# Static fluctuation-response theorem: limits and scaling for an Ising column of dipoles

## Statement

Let $H=H_0-hA$ at temperature $T$, with $\beta=1/(k_BT)$ and $\delta X=X-\langle X\rangle$. Let $A$ and $B$ be independent of $h$. If the system is classical, or if $[A,H_0]=0$, then

$$\frac{\partial\langle B\rangle}{\partial h}=\beta\,\langle\delta A\,\delta B\rangle .$$

The premises are a finite partition function and differentiation under the trace or phase-space integral. Three choices with $B=A$ give

- $\chi=\partial\langle M\rangle/\partial h=\beta\langle\delta M^2\rangle$ for a total moment $M$;
- $\langle\delta Q^2\rangle=k_BT\,C$ for an electrode at fixed potential $V$, with $A=Q$, $h=V$ and $C=\partial\langle Q\rangle/\partial V$;
- $\langle\delta x^2\rangle=k_BT/\kappa$ for a classical spring of stiffness $\kappa$, with $A=x$, $h$ the applied force and $\partial\langle x\rangle/\partial h=1/\kappa$.

**Model.** A column in a model ferroelectric memory oxide holds $N$ dipoles $ps_i$, $s_i=\pm1$, with free ends:

$$H=-J\sum_{i=1}^{N-1}s_is_{i+1}-pE\sum_{i=1}^{N}s_i,\qquad J>0 .$$

Here $E$ is the field acting on each dipole, and $P=p\sum_i s_i$.

**Scaling form.** The energies $k_BT$, $J$ and $pE$ form two ratios, $K=\beta J$ and $b=\beta pE$. Since $\chi=\partial\langle P\rangle/\partial E$ has the dimension of dipole squared over energy,

$$\chi=N\beta p^2\,g(K,b,N),\qquad g=\frac{\langle\delta S^2\rangle}{N},\quad S=\sum_i s_i .$$

With $y=e^{2\beta J}$ and $t=\tanh K=(y-1)/(y+1)$, the two central results are

$$g(K,0,N)=y-\frac{y^2-1}{2}\,\frac{1-t^N}{N},\tag{1}$$

$$g(K,b,\infty)=\frac{y\cosh b}{(1+y^2\sinh^2 b)^{3/2}}.\tag{2}$$

| Regime | $g$ with leading correction | Crossover |
|---|---|---|
| $b=0$, $K\to0$ | $1+2(1-1/N)K$ | $K=1/2$ for $N\to\infty$ |
| $b=0$, $N\to\infty$ | $y-\tfrac{1}{2}(y^2-1)/N$ | $N=y$ |
| $b=0$, $y\to\infty$ at fixed $N$ | $N-2(N^2-1)/(3y)$ | $N=y$ |
| $N\to\infty$, $b\to0$ | $y\,[1-(3y^2-1)b^2/2]$ | $y\sinh b=1$ |
| $N\to\infty$, $b\to\infty$ | $4y^{-2}e^{-2b}[1+(4-6y^{-2})e^{-2b}]$ | $b=1$, the scale of $\sinh b$ |

## Proof of the theorem

In the classical case, or when $A$ commutes with $H_0$, $\partial_he^{-\beta H}=\beta A\,e^{-\beta H}$. Hence $\partial_hZ=\beta Z\langle A\rangle$, and the quotient rule applied to $\langle B\rangle=\mathrm{Tr}(Be^{-\beta H})/Z$ gives

$$\partial_h\langle B\rangle=\beta\left(\langle AB\rangle-\langle A\rangle\langle B\rangle\right)=\beta\langle\delta A\,\delta B\rangle .$$

Because $A$ commutes with $e^{-\beta H}$, cyclicity of the trace makes $\langle AB\rangle=\langle BA\rangle$, so the order of the factors does not matter. For the column, $A=B=P$ and $h=E$, which gives the scaling form.

The theorem also sets a field scale. If $\langle A\rangle=\chi h$, the mean equals the root-mean-square fluctuation $\sqrt{k_BT\chi}$ at $h_*=\sqrt{k_BT/\chi}$. This is $V_*=\sqrt{k_BT/C}$ for a linear electrode and $\sqrt{\kappa k_BT}$ for the spring. Fluctuation exceeds mean below $h_*$, and mean exceeds fluctuation above it.

## Zero field: coupling and length

At $b=0$ the bond variables $s_is_{i+1}$ are independent, each with mean $t$. Therefore $\langle s_is_j\rangle=t^{|i-j|}$ and

$$g=1+\frac{2}{N}\sum_{r=1}^{N-1}(N-r)t^r
=\frac{1+t}{1-t}-\frac{2t(1-t^N)}{N(1-t)^2}.$$

Substituting $(1+t)/(1-t)=y$ and $t/(1-t)^2=(y^2-1)/4$ gives (1).

**Weak coupling.** To first order in $K$, the $r=1$ term contributes $2(N-1)K/N$. For $N\to\infty$ this correction equals the leading term 1 at $K=1/2$, or $J=k_BT/2$.

**Long column.** At fixed $K$, $t^N$ vanishes exponentially with $N$, which leaves the $1/N$ end correction in the table.

**Short column.** At fixed $N$ and $y\to\infty$, $t^r=1-2r/y+O(y^{-2})$. With $\sum_{r=1}^{N-1}(N-r)r=N(N^2-1)/6$, the sum gives $g=N-2(N^2-1)/(3y)+O(y^{-2})$.

**Crossover.** The leading terms $y$ and $N$ are equal at $N=y$, or $K=\tfrac{1}{2}\ln N$. Let $N$ and $y$ grow together at fixed $u=N/y$. Then $t^N\to e^{-2u}$ and

$$\frac gy\to1-\frac{1-e^{-2u}}{2u}.$$

At $u=1$ this function is 0.568.

## Finite field

For $N\to\infty$ at fixed $K$ and $b$, $\ln Z/N$ tends to $\ln\lambda$, where $\lambda$ is the larger eigenvalue of the transfer matrix:

$$\lambda=e^K\cosh b+\sqrt{y\sinh^2b+1/y} .$$

One derivative gives the mean orientation, and a second gives (2):

$$m=\frac{\partial\ln\lambda}{\partial b}=\frac{y\sinh b}{\sqrt{1+y^2\sinh^2b}},\qquad g=\frac{\partial m}{\partial b}.$$

Expansion of (2) in $b$, and in $e^{-2b}$, gives the two field rows of the table. At $y\sinh b=1$ the orientation satisfies $m^2=1/2$.

For $y\to\infty$ at fixed $v=yb$, (2) becomes $g/y\to(1+v^2)^{-3/2}$. Its large-$v$ form is $v^{-3}[1-3/(2v^2)]$, so an algebraic decay $g\simeq1/(y^2b^3)$ occupies $1/y\ll b\ll1$.

For $K\to\infty$ at fixed $N$ and $b$, each domain wall costs a factor $1/y$, and the two uniform states remain. Their weights $e^{\pm Nb}$ give

$$g=N\,\mathrm{sech}^2(Nb).$$

This is $N(1-N^2b^2)$ at small $Nb$ and $4e^{-2w}(1-2e^{-2w})N$ at large $w=Nb$, with crossover at $Nb=1$.

## Numbers for the model column

The assumed parameters are $J=$ 30 meV, $p=ed$ with $d=$ 0.1 nm, a dipole spacing of 0.5 nm and $N=$ 20. The length is $L=$ 10 nm. All values below belong to this model.

How does the zero-field response of the column pass from the short-column limit to the long-column limit as the temperature rises? The plot shows $g$ from (1) at $b=0$ for $N=$ 20 and $J=$ 30 meV, together with the leading terms $N$ and $y$. The full result stays below both, lying close to $N$ at the cold end and to $y$ at the hot end, and it bends smoothly past the crossing of the two limits at 232 K.

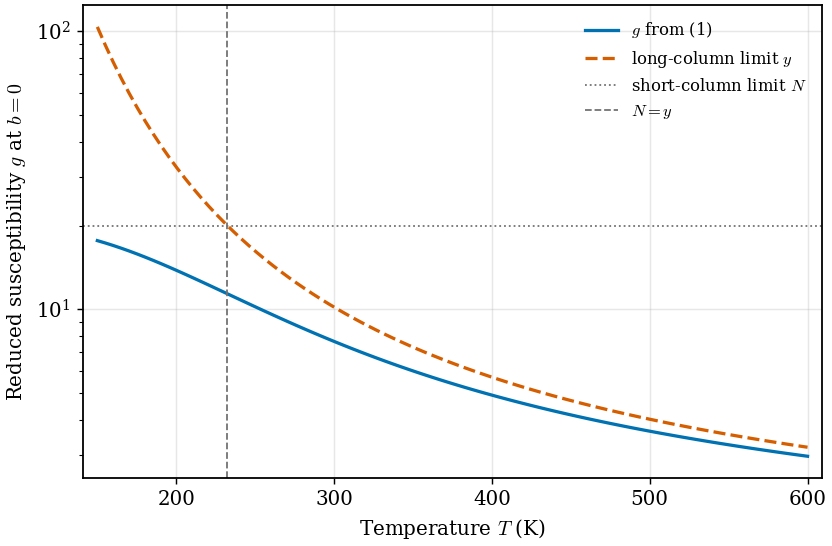

The crossover $N=y$ lies at 232 K, and $K=1/2$ lies at 696 K. At zero field:

| $T$ (K) | $y$ | $N/y$ | $g$ from (1) | Two-term form | $\chi$ ($e\,\mathrm{nm^2/V}$) |
|---|---|---|---|---|---|
| 150 | 104 | 0.193 | 17.7 | 17.4 (short) | 273 |
| 300 | 10.2 | 1.96 | 7.67 | 7.62 (long) | 59.3 |
| 600 | 3.19 | 6.27 | 2.96 | 2.96 (long) | 11.5 |

Field crossovers follow from the two limiting forms:

- At 150 K, the short-column condition $Nb=1$ gives $E=$ 0.00646 V/nm.
- At 600 K, the long-column condition $y\sinh b=1$ gives 0.159 V/nm, and $b=1$ gives 0.517 V/nm.

**Electrode form.** With $E=V/L$, the coupling $-PE$ equals $-QV$ for the dipolar charge $Q=P/L$. Thus $C=\chi/L^2$ is the dipolar capacitance of the column. At 300 K and $V=0$, $C=$ 0.593 $e$/V, and the theorem gives

$$\sqrt{\langle\delta Q^2\rangle}=\sqrt{k_BT\,C}=0.124\,e .$$